\section*{Charge fluctuations of a small particle in a plasma}

\textbf{Conventions and premises.} A conducting sphere of radius $a$ carries the charge $-ze$, where $z$ is the number of excess electrons and $e>0$ is the elementary charge. Its surface potential relative to the distant plasma is $\phi$. Electrons and singly charged ions are Maxwellian far from the sphere, with densities $n_e=n_i=n$, temperatures $T_e$ and $T_i$, and masses $m_e$ and $m_i$. They move without collisions in the unscreened Coulomb field of the sphere; the polarisation of the sphere by an approaching charge is left out. Each electron that arrives sticks, each ion that arrives removes one excess electron, and the sphere emits nothing. The abbreviations are
\begin{equation}
H=\frac{4\pi\epsilon_0 a\,kT_e}{e^2},\qquad r=\frac{T_e}{T_i},\qquad y=\frac{e|\phi|}{kT_e}.
\end{equation}
All three are dimensionless.

\subsection*{Problem 1: Collection rates}

For a negatively charged sphere, find the cross-section for a particle of kinetic energy $E$ at infinity. Average it over the Maxwellian distributions to obtain the numbers of electrons and ions collected per unit time.

\textbf{Solution.} Let $U_a$ be the potential energy of the particle at the surface, so that $U_a=+e|\phi|$ for electrons and $U_a=-e|\phi|$ for ions. At distance $\rho$ the potential energy is $U_a a/\rho$. For speed $v$ at infinity and impact parameter $b$, conservation of energy and angular momentum gives the radial speed $v_\rho$. With $s=a/\rho$,
\begin{equation}
\frac{v_\rho^2}{v^2}=1-\frac{U_a}{E}\,s-\frac{b^2}{a^2}\,s^2 .
\end{equation}
The right side is a concave function of $s$ and equals 1 at $s=0$. It is therefore non-negative on the whole interval $0\le s\le1$ if and only if it is non-negative at $s=1$. The particle reaches the surface when $b^2\le a^2(1-U_a/E)$, and the cross-section is
\begin{equation}
\sigma_c(E)=\pi a^2\left(1-\frac{U_a}{E}\right)\quad\text{for }E\ge U_a,
\end{equation}
and zero for $E<U_a$.

The collection rate is $n\langle\sigma_c v\rangle$. Put $u=E/kT$ and $\bar v=\sqrt{8kT/(\pi m)}$ for the species concerned. The Maxwellian weight of $v$ times the speed distribution becomes $\bar v\,u\,e^{-u}\,du$. For ions, $|U_a|/kT_i=ry$, and hence
\begin{equation}
R_i=\pi a^2n\bar v_i\int_0^\infty(u+ry)e^{-u}\,du=\pi a^2n\bar v_i\,(1+ry).
\end{equation}
For electrons the integration starts at $u=y$:
\begin{equation}
R_e=\pi a^2n\bar v_e\int_y^\infty(u-y)e^{-u}\,du=\pi a^2n\bar v_e\,e^{-y}.
\end{equation}
These are the orbital-motion-limited rates.

\subsection*{Problem 2: Mean charge}

Express both rates through $z$. Find the charge number $z_0$ at which they are equal, and state the condition for $z_0>0$.

\textbf{Solution.} The unscreened sphere has $\phi=-ze/(4\pi\epsilon_0a)$, so its reduced potential at charge number $z$ is $z/H$. With $A=\pi a^2n\bar v_e$ and $B=\pi a^2n\bar v_i$, the rates of the steps $z\to z+1$ and $z\to z-1$ are, for $z\ge0$,
\begin{equation}
G(z)=A\,e^{-z/H},\qquad L(z)=B\left(1+\frac{rz}{H}\right).
\end{equation}
From here on, $y$ denotes the value $z_0/H$ at the balance point. Setting $G(z_0)=L(z_0)$ gives
\begin{equation}
(1+ry)e^y=Q,\qquad Q=\frac AB=\sqrt{\frac{T_e m_i}{T_i m_e}} .
\end{equation}
For $y\ge0$ the left side increases from 1 without bound. There is one positive root if $Q>1$, and none otherwise.

To solve the equation, put $w=y+1/r$. Then $we^w=(Q/r)e^{1/r}$, and the principal branch $W$ of the Lambert function gives
\begin{equation}
y=W\!\left(\frac Qr\,e^{1/r}\right)-\frac1r,\qquad z_0=Hy .
\end{equation}
The radius does not occur in the equation for $y$. At fixed temperatures and ion mass, $z_0$ is therefore proportional to $a$.

\subsection*{Problem 3: Noise about the balance point}

Let $p(z,t)$ be the probability of charge number $z$. From the one-step master equation derive the stationary variance, with the rates linearised about $z_0$. Find also how the variance grows when the charge number starts at $z_0$.

\textbf{Solution.} The master equation is
\begin{equation}
\frac{dp(z)}{dt}=G(z-1)p(z-1)+L(z+1)p(z+1)-[G(z)+L(z)]\,p(z).
\end{equation}
Multiply by a function $f(z)$, sum over $z$ and shift the summation index in the first two terms:
\begin{equation}
\frac{d\langle f\rangle}{dt}=\big\langle G(z)[f(z+1)-f(z)]+L(z)[f(z-1)-f(z)]\big\rangle .
\end{equation}
Let $\xi=z-z_0$, let primes denote derivatives at $z_0$, and let $G_0=G(z_0)=L(z_0)$. The linearised rates are $G=G_0+G'\xi$ and $L=G_0+L'\xi$. Define $\lambda=L'-G'$. The choice $f=\xi$ gives
\begin{equation}
\frac{d\langle\xi\rangle}{dt}=\langle G-L\rangle=-\lambda\langle\xi\rangle .
\end{equation}
The choice $f=\xi^2$ has increments $2\xi+1$ and $-2\xi+1$, so
\begin{equation}
\frac{d\langle\xi^2\rangle}{dt}=2G_0-2\lambda\langle\xi^2\rangle+(G'+L')\langle\xi\rangle .
\end{equation}
Since $G'<0$ and $L'>0$, the constant $\lambda$ is positive and the stationary mean of $\xi$ is zero. The stationary variance is then
\begin{equation}
\sigma^2=\frac{G_0}{\lambda}.
\end{equation}
A start at $\xi=0$ keeps $\langle\xi\rangle=0$, and the second moment follows
\begin{equation}
\langle\xi^2\rangle=\sigma^2\left(1-e^{-2\lambda t}\right).
\end{equation}

\subsection*{Problem 4: The variance formula}

Evaluate $\sigma^2$ for the rates of Problem 2. Write it as a sum of reciprocals, find its limits for small and large $r$ at fixed $y$, and state when the linearisation is justified.

\textbf{Solution.} At the balance point $G_0=B(1+ry)$. The slopes are $G'=-G_0/H$ and $L'=Br/H$, so that
\begin{equation}
\lambda=\frac{B(1+ry)}H+\frac{Br}H=\frac BH\,(1+r+ry).
\end{equation}
Division gives the required result:
\begin{equation}
\boxed{\operatorname{var}(z)=\sigma^2=H\,\frac{1+ry}{1+r+ry}}
\end{equation}
Its reciprocal separates into an electron part and an ion part:
\begin{equation}
\frac1{\sigma^2}=\frac1H+\frac1{z_0+H/r}.
\end{equation}
The first term is $-G'/G_0$ and the second is $L'/G_0$. At fixed $y$ the limits are
\begin{equation}
\sigma^2\to H\quad(r\to0),\qquad \sigma^2\to\frac{Hy}{1+y}\quad(r\to\infty).
\end{equation}

The scaled variance $\sigma^2/H$ falls steadily from near 1 to a plateau as $r$ grows, and the plateau is lower for smaller $y$. The curves show the variance formula against $r$, with $y$ held fixed at 1, 2 and 4.

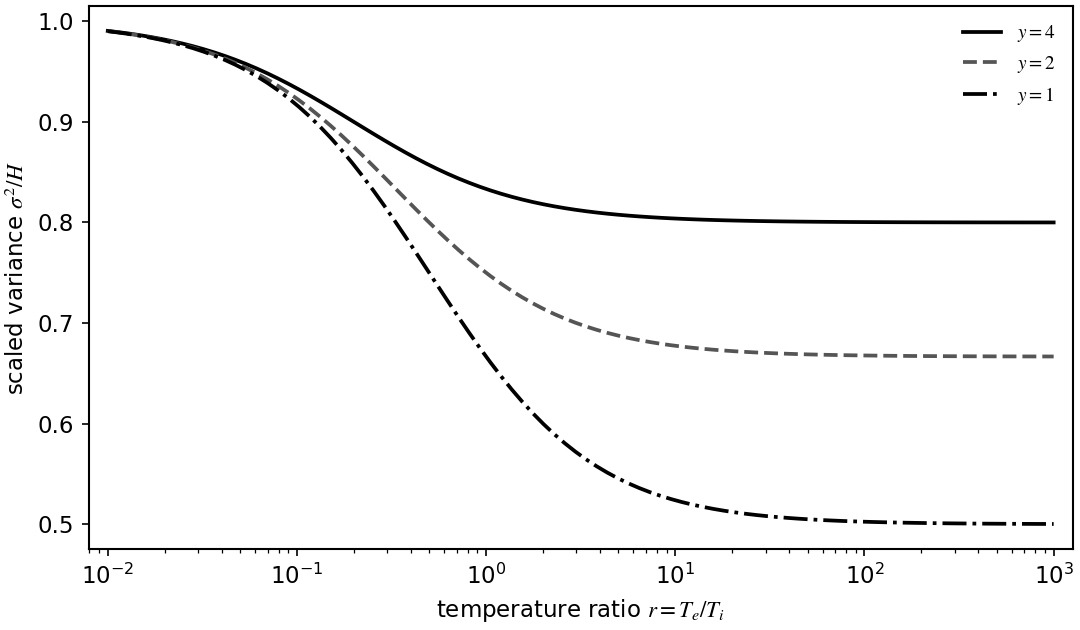

The ion rate is linear in $z$ for $z\ge0$, so the expansion concerns the electron factor $e^{-\xi/H}$. This needs $\sigma\ll H$. The reciprocal form shows $\sigma^2<H$, hence $\sigma/H<H^{-1/2}$, and $H\gg1$ is sufficient. The rates for $z\ge0$ also have to cover the bulk of the distribution, which requires $z_0\gg\sigma$.

\subsection*{Problem 5: A second route through the distribution}

Find the ratio of neighbouring stationary probabilities without linearising the rates. Recover $\sigma^2$ from it for large $H$, and give a closed expression for the weights at $z\ge0$.

\textbf{Solution.} The net probability flow from $z$ to $z+1$ is $G(z)p(z)-L(z+1)p(z+1)$. In the stationary state it has the same value for every $z$. No probability flows in from infinity, so this value is zero, and
\begin{equation}
\frac{p(z+1)}{p(z)}=\frac{G(z)}{L(z+1)} .
\end{equation}
To leading order in $1/H$ at fixed $y$ and $r$, the difference of $\ln p$ may be replaced by its derivative and $L(z+1)$ by $L(z)$. Expansion about $z_0$ then gives
\begin{equation}
\frac{d\ln p}{d\xi}=\left(\frac{G'}{G_0}-\frac{L'}{G_0}\right)\xi=-\left(\frac1H+\frac1{z_0+H/r}\right)\xi=-\frac{\xi}{\sigma^2}.
\end{equation}
The distribution is a Gaussian of variance $\sigma^2$, in agreement with Problem 4.

Without this approximation, repeated use of the ratio from $z=0$ upwards gives
\begin{equation}
\frac{p(z)}{p(0)}=\left(\frac{QH}{r}\right)^{z}e^{-z(z-1)/(2H)}\,\frac{\Gamma(1+H/r)}{\Gamma(z+1+H/r)} .
\end{equation}
The exponential collects the electron factors $e^{-(j-1)/H}$, and the Gamma functions collect the ion factors $1+rj/H$, for $j=1,\dots,z$.

\subsection*{Problem 6: Tungsten particle in a krypton plasma}

A tungsten sphere of diameter 200 nm floats in a krypton plasma with $kT_e=4$ eV. The ions are Kr$^+$ with $m_i=83.798$ amu. Assume $kT_i=0.04$ eV and $n=10^{10}$ cm$^{-3}$.

(a) Find the mean charge number and the surface potential.

(b) Find the variance, the standard deviation and the relaxation time $1/\lambda$.

(c) Compare the variance with that of the weights in Problem 5.

(d) Repeat the calculation of mean and variance for an assumed $kT_i=0.1$ eV.

\textbf{Solution.} Tungsten enters as a conducting, non-emitting sphere, so no bulk constant of the metal is required. The radius is $a=100$ nm. With both species included, the Debye length is
\begin{equation}
\lambda_D=\left[\frac{ne^2}{\epsilon_0}\left(\frac1{kT_e}+\frac1{kT_i}\right)\right]^{-1/2}=14.8\ \mu\text{m}.
\end{equation}
The ratio $a/\lambda_D=0.00676$ shows that the sphere is small on the screening scale of this model.

\textbf{(a)} The parameters are $H=277.8$, $r=100$ and $Q=3908$. The balance equation gives $y=2.677$, and therefore
\begin{equation}
z_0=Hy=743.7,\qquad \phi=-\frac{kT_e}{e}\,y=-10.7\ \text{V}.
\end{equation}

\textbf{(b)} The variance formula gives
\begin{equation}
\sigma^2=H\,\frac{1+ry}{1+r+ry}=202.4,\qquad \sigma=14.2.
\end{equation}
The relative spread is $\sigma/z_0=1.91$ per cent. The corresponding standard deviation of the surface potential is $(kT_e/e)\,\sigma/H=0.205$ V. The mean ion speed is $\bar v_i=342$ m/s, from which $B=1.08 \times 10^{5}$ s$^{-1}$ and
\begin{equation}
\frac1\lambda=\frac{H}{B(1+r+ry)}=0.00700\ \text{ms}.
\end{equation}
The density affects this time but cancels from $z_0$ and $\sigma^2$. The conditions of Problem 4 are met: $\sigma/H=0.0512$, and $z_0$ lies 52.3 standard deviations above zero.

\textbf{(c)} Take the weights of Problem 5 for all charge numbers within 120 of the integer part of $z_0$. Relative to the central weight, the decimal logarithms of the two end weights are −15.9 and −15.0. Normalised on this window, the distribution has variance 202.49, against 202.45 from the linear-noise formula. The two differ by less than one part in a thousand.

\textbf{(d)} Changing the assumed ion temperature changes $r$ and $Q$, while $H$ stays the same. The results are:

\begin{center}
\begin{tabular}{ccccc}
$kT_i$ (eV) & $y$ & $z_0$ & $\sigma^2$ & $\sigma$\\
\hline
0.04 & 2.68 & 744 & 202 & 14.2\\
0.1 & 3.01 & 837 & 209 & 14.5
\end{tabular}
\end{center}

The warmer ions leave a larger mean charge and a larger variance in this model. At fixed temperatures and ion mass, $y$ is independent of the radius, so both $z_0$ and $\sigma^2$ are proportional to $a$, and the relative spread $\sigma/z_0$ is proportional to $a^{-1/2}$.